# Sound velocity of a metal with hot electrons and cold ions

A femtosecond pulse can leave a metal line with electrons at a temperature $T_e$ while its ions are still cold. This tutorial derives the longitudinal sound velocity $c$ in that state for a simple model metal. The electrons act twice: they screen the charge of the displaced ions, and their compressibility supplies the restoring force. Both effects follow from one free energy.

## Premises and conventions

SI units are used, $e>0$ is the elementary charge, and $k$ is Boltzmann's constant. The ions have mass $M$, charge $Ze$ and mean density $n_i$. The mean electron density is $n=Zn_i$, so the metal is neutral.

1. The ions form a smooth charged fluid. They have no thermal pressure and no short-range forces.
2. The electrons are in equilibrium at temperature $T_e$ for every momentary arrangement of the ions.
3. $T_e$ is uniform and stays fixed during the oscillation.
4. The density varies slowly in space, so the electron free energy per volume is a local function $f(n,T_e)$.
5. The function $f$ is that of free, nonrelativistic electrons of mass $m$ with two spin states. Exchange and correlation are left out.

## Step 1: the energy surface on which the ions move

Let $H(R)$ be the electronic Hamiltonian for ion coordinates $R$, with the Coulomb energy of the ions included. The equilibrium free energy is

$$A(R,T_e)=-kT_e\ln \mathrm{Tr}\,e^{-H(R)/kT_e}.$$

Differentiation at fixed $T_e$ gives

$$-\left(\frac{\partial A}{\partial R}\right)_{T_e}=-\left\langle\frac{\partial H}{\partial R}\right\rangle ,$$

which is the thermal average of the force on the ions. The free energy $A$ therefore plays the part of a potential energy for the ions.

Mermin's theorem states that $A$ is the minimum of a functional of the electron density at given temperature and electron number. Under the premises this functional is

$$A=\min_{n(\mathbf r)}\left[\int f(n(\mathbf r),T_e)\,d^3r+\frac{\varepsilon_0}{2}\int|\nabla\varphi|^2\,d^3r\right],$$

where $\varphi$ is the electrostatic potential of ions and electrons together.

## Step 2: the energy of a small wave

Displace the ions along $x$ by $u=\xi\sin qx$. To first order, the continuity equation changes the ion density by $-n_i\,\partial u/\partial x$. Multiplied by $Z$, this change is

$$Z\,\delta n_i=\nu\cos qx,\qquad \nu=-nq\xi .$$

Let the electrons respond with $\delta n=s\cos qx$, where $s$ is still free. Poisson's equation gives

$$\varphi=\frac{e(\nu-s)}{\varepsilon_0q^2}\cos qx .$$

Now expand the functional to second order. The term linear in $\delta n$ vanishes because the electron number is fixed. The chemical potential of the uniform gas is $\mu=(\partial f/\partial n)_{T_e}$, so the second derivative of $f$ is $\mu'=(\partial\mu/\partial n)_{T_e}$. Since $\cos^2qx$ and $\sin^2qx$ both average to $1/2$, the added free energy per volume is

$$a(s)=\frac{\mu'}{4}s^2+\frac{e^2}{4\varepsilon_0q^2}(\nu-s)^2 .$$

The first term is the cost of compressing the electrons. The second is the cost of incomplete screening.

## Step 3: let the electrons screen

Setting $da/ds=0$ gives

$$\mu's=\frac{e^2}{\varepsilon_0q^2}(\nu-s).$$

With the screening wave number $\kappa$ defined by

$$\kappa^2=\frac{e^2}{\varepsilon_0\mu'},$$

the solution is

$$s=\frac{\nu}{1+q^2/\kappa^2}.$$

Both quadratic coefficients in $a(s)$ are positive, as Step 5 confirms for $\mu'$, so this point is a minimum. Inserting it gives

$$a_{\min}=\frac{\mu'}{4}\,\frac{\nu^2}{1+q^2/\kappa^2}
=\frac{\mu'}{4}\,\frac{n^2q^2\xi^2}{1+q^2/\kappa^2}.$$

For $q\ll\kappa$ the electron density follows the ion charge, $s\to\nu$, and the compression of the electrons supplies the stiffness.

## Step 4: from stiffness to sound velocity

The mean kinetic energy of the ions per volume is $\tfrac14Mn_i\dot\xi^2$. Together with $a_{\min}$ it describes a harmonic oscillator in $\xi$. Its squared frequency is the coefficient of $\xi^2$ divided by that of $\dot\xi^2$:

$$\omega^2=\frac{\mu'n^2q^2}{Mn_i(1+q^2/\kappa^2)}
=\frac{Zn\mu'}{M}\,\frac{q^2}{1+q^2/\kappa^2},$$

where $n/n_i=Z$ was used. The sound velocity is the limit of $\omega/q$ for $q\to0$:

$$c^2=\frac{Z}{M}\,n\left(\frac{\partial\mu}{\partial n}\right)_{T_e}.$$

The electron pressure is $P_e=n\mu-f$. Differentiating at fixed $T_e$ and using $\partial f/\partial n=\mu$ leaves $\partial P_e/\partial n=n\,\partial\mu/\partial n$. Hence

$$\boxed{c^2=\frac{Z}{M}\left(\frac{\partial P_e}{\partial n}\right)_{T_e}}$$

The ions supply the inertia and the electrons supply the pressure.

## Step 5: insert the free-electron gas

Define the Fermi energy from the density, and a reduced temperature:

$$E_F=\frac{\hbar^2}{2m}(3\pi^2n)^{2/3},\qquad t=\frac{kT_e}{E_F}.$$

Here $E_F$ depends on density and not on temperature. The density of states per volume, for both spins, is $\tfrac32nE^{1/2}/E_F^{3/2}$, with $E$ measured from the band bottom. Write $\eta=\mu/kT_e$ and

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{e^{x-\eta}+1}.$$

Filling the states with $n$ electrons requires

$$F_{1/2}(\eta)=\frac{4}{3\sqrt\pi}\,t^{-3/2}.$$

This equation fixes $\eta$. At fixed $T_e$ its right side is proportional to $n$, because $E_F^{3/2}\propto n$.

The derivative of the Fermi function with respect to $\eta$ is minus its derivative with respect to $x$. Integration by parts then gives $dF_{1/2}/d\eta=F_{-1/2}$. Therefore, at fixed $T_e$,

$$\frac{dn}{n}=\frac{F_{-1/2}(\eta)}{F_{1/2}(\eta)}\,d\eta,
\qquad
n\left(\frac{\partial\mu}{\partial n}\right)_{T_e}=kT_e\,\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)} .$$

Both integrals are positive, so $\mu'>0$, as Step 3 required. The sound velocity at any degeneracy is

$$c^2=\frac{ZkT_e}{M}\,\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)}.$$

## Step 6: degenerate electrons, $kT_e\ll E_F$

For large $\eta$ the Sommerfeld expansion gives

$$F_{1/2}=\frac{4\eta^{3/2}}{3\sqrt\pi}\left[1+\frac{\pi^2}{8\eta^2}+O(\eta^{-4})\right],$$

$$F_{-1/2}=\frac{2\eta^{1/2}}{\sqrt\pi}\left[1-\frac{\pi^2}{24\eta^2}+O(\eta^{-4})\right].$$

Their ratio contains the sum $\pi^2/8+\pi^2/24=\pi^2/6$:

$$n\left(\frac{\partial\mu}{\partial n}\right)_{T_e}=\frac23\,\mu\left[1+\frac{\pi^2}{6}\left(\frac{kT_e}{\mu}\right)^2+\cdots\right].$$

The chemical potential must still be expressed through the density. Inserting the expansion of $F_{1/2}$ into the filling condition gives

$$\mu^{3/2}\left[1+\frac{\pi^2}{8}\left(\frac{kT_e}{\mu}\right)^2+\cdots\right]=E_F^{3/2},$$

and hence

$$\mu=E_F\left[1-\frac{\pi^2}{12}t^2+O(t^4)\right].$$

In the ratio, the terms of order $t^2$ add to $\pi^2/6-\pi^2/12=\pi^2/12$. The result is

$$\boxed{c^2=\frac{2ZE_F}{3M}\left[1+\frac{\pi^2}{12}\left(\frac{kT_e}{E_F}\right)^2+O(t^4)\right]}$$

Heating lowers $\mu$ at fixed density but raises its slope with density. The slope sets the stiffness, so the sound velocity rises.

## Step 7: nondegenerate electrons, $kT_e\gg E_F$

For large $t$ the filling condition makes $F_{1/2}$ small, so $\eta\to-\infty$. Expanding the Fermi function in powers of $e^{\eta-x}$ and integrating gives

$$F_j(\eta)=e^\eta-\frac{e^{2\eta}}{2^{j+1}}+\cdots .$$

The ratio needed is

$$\frac{F_{1/2}}{F_{-1/2}}=1+\frac{e^\eta}{2\sqrt2}+\cdots .$$

To leading order the filling condition reads $e^\eta=4t^{-3/2}/(3\sqrt\pi)$, so

$$c^2=\frac{ZkT_e}{M}\left[1+\frac{\sqrt2}{3\sqrt\pi}\,t^{-3/2}+\cdots\right]
\;\longrightarrow\;\boxed{\frac{ZkT_e}{M}}$$

This is the ion-acoustic limit. The electron pressure has become $nkT_e$, and the Fermi energy has dropped out.

## Numerical illustration: an aluminium-like line after a femtosecond pulse

Take $kT_e=$ 2 eV, which corresponds to $T_e=$ 2.32 × 10⁴ K, and cold ions with the mass of aluminium, 26.98 amu. The model has an assumed charge number $Z=$ 3 and an assumed electron density of 1.8 × 10²³ cm⁻³. The velocities below are therefore those of the model.

**Degeneracy.** The density gives $E_F=$ 11.6 eV and $t=$ 0.172. The filling condition gives $\eta=$ 5.66.

**Velocity.** Three evaluations use the same parameters:

| Formula | $c$ in m/s |
|---|---|
| Degenerate formula with $T_e=0$ | 9118 |
| Degenerate formula with the $t^2$ term | 9229 |
| Fermi integrals of Step 5 | 9248 |

The last two velocities differ by less than one percent. With the Fermi integrals, the hot electrons raise $c^2$ by 2.87 percent over its value at $T_e=0$. The $t^2$ term alone gives a rise of 2.43 percent.

The ion-acoustic formula would give 4632 m/s. It is too low here because $kT_e$ is still below $E_F$ and the degeneracy pressure is missing from it.

As the electrons get hotter, the velocity from the Fermi integrals first follows the degenerate formula with the $t^2$ term, then leaves it and approaches the ion-acoustic limit. The curves show $c$ against $kT_e$ at fixed $Z=$ 3, electron density 1.8 × 10²³ cm⁻³ and ion mass 26.98 amu, and the vertical line marks $kT_e=E_F$.

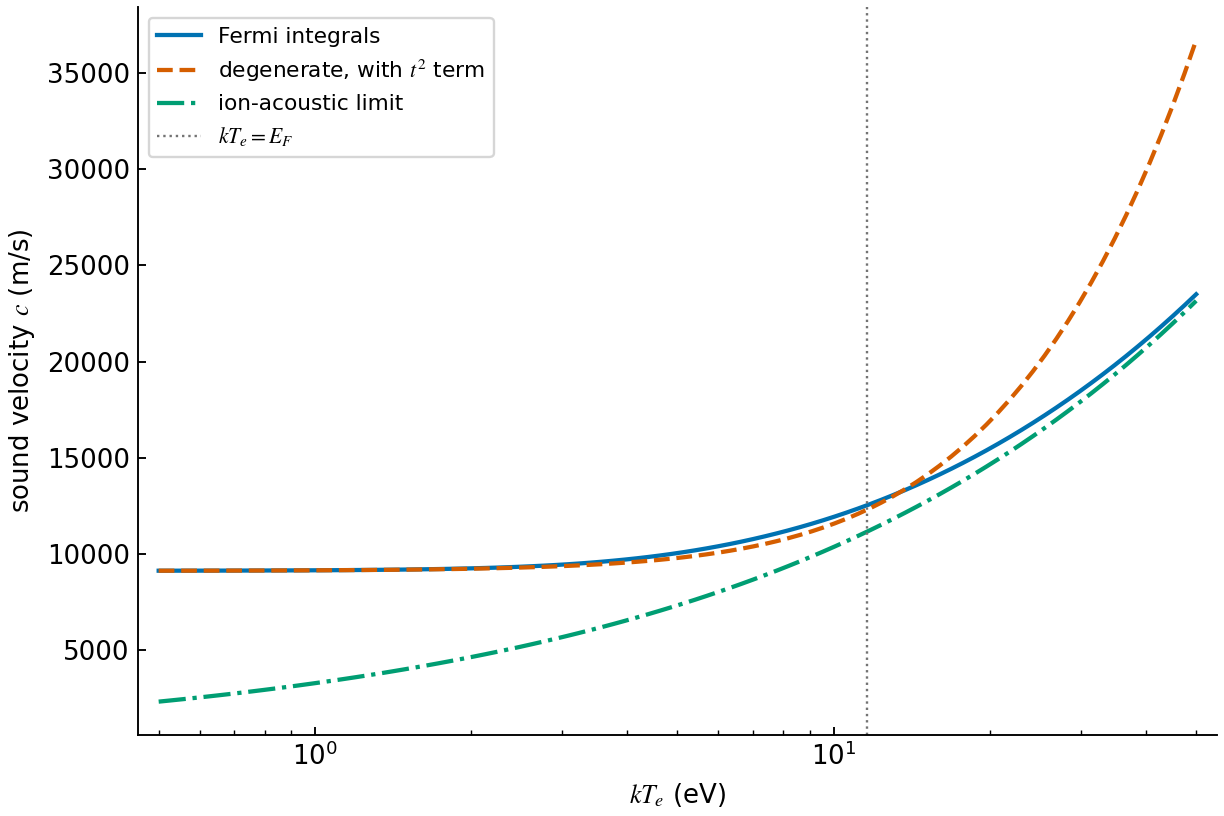

**Wavelength check.** The screening length is $1/\kappa=$ 0.0495 nm. For a sound wave of wavelength 20 nm, $q^2/\kappa^2=$ 2.42 × 10⁻⁴. By the dispersion relation of Step 4, its phase velocity $\omega/q$ lies below $c$ by less than a tenth of a percent, so the long-wavelength result applies to this wave.

Under the stated premises, the model line with electrons at 2 eV has a longitudinal sound velocity of 9.25 km/s.